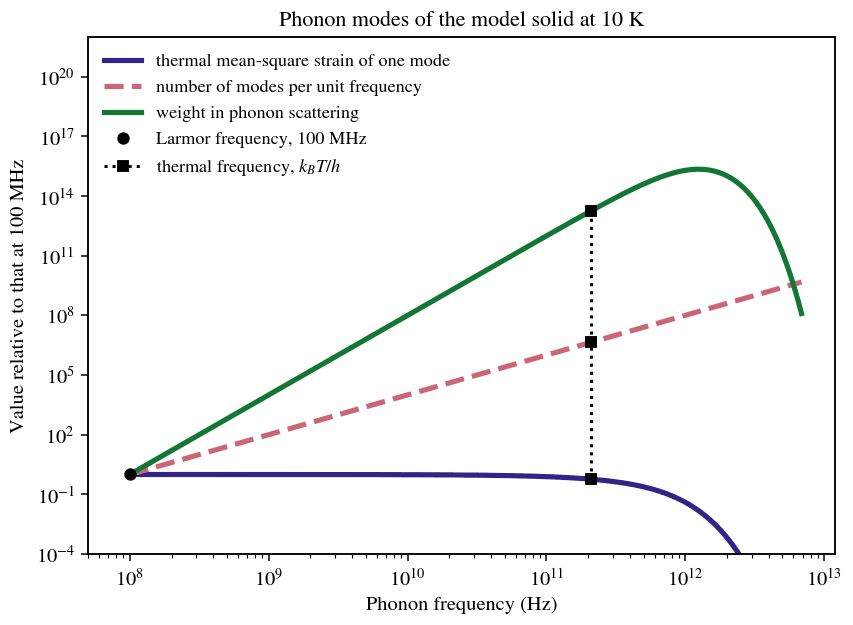

**Proposal:** recompute the two-phonon quadrupolar relaxation rate with realistic lattice dispersion, at 5, 10 and 20 K. The present model is a harmonic, isotropic Debye solid with one sound speed for all polarizations.

**What the curves establish**

1. *Blue: strain per mode.* It stays nearly flat from the Larmor point through three decades of frequency. Modes at the Larmor frequency are therefore not weakly strained, and refining their amplitudes would gain little.

2. *Dashed: mode supply.* It rises by two decades per decade of frequency. One-phonon relaxation is confined to the sparse left end, while scattering can use the whole range.

3. *Green: the pair.* Scattering needs two modes of almost equal frequency, which suggests (blue × dashed)². Test this below the green maximum: the product is a few times $10^6$, so its square is near $10^{13}$. The green curve stands more than two decades higher. The missing factor is $(n+1)/n=e^{hf/k_BT}$, with $n$ the mean phonon number at frequency $f$. At the maximum, a thermal phonon is absorbed and the other is emitted almost entirely spontaneously.

**Calculation**

- Read the frequency of the green maximum, $f_p$. Concentrate the Brillouin-zone sampling around $f_p/2$, $f_p$ and $2f_p$ for the three temperatures, since the maximum scales with $T$.
- Weight pairs by $n(n+1)$. Classical-style $n^2$ weighting would keep only $1-\zeta(7)/\zeta(6)\approx0.9\%$ of the low-temperature Debye integral.
- First replace only the frequencies and mode density, keeping the coupling for uniform strain. Then use the actual relative displacements of the neighbours.

**Decision**

Compare the local temperature exponent of the scattering rate at 20 K with the Debye value, 6.97. A shift in the first run measures dispersion; a further shift in the second measures the failure of uniform strain. If neither appears, the next effort belongs to cubic anharmonicity, which can change the prefactor while leaving the low-temperature power law intact.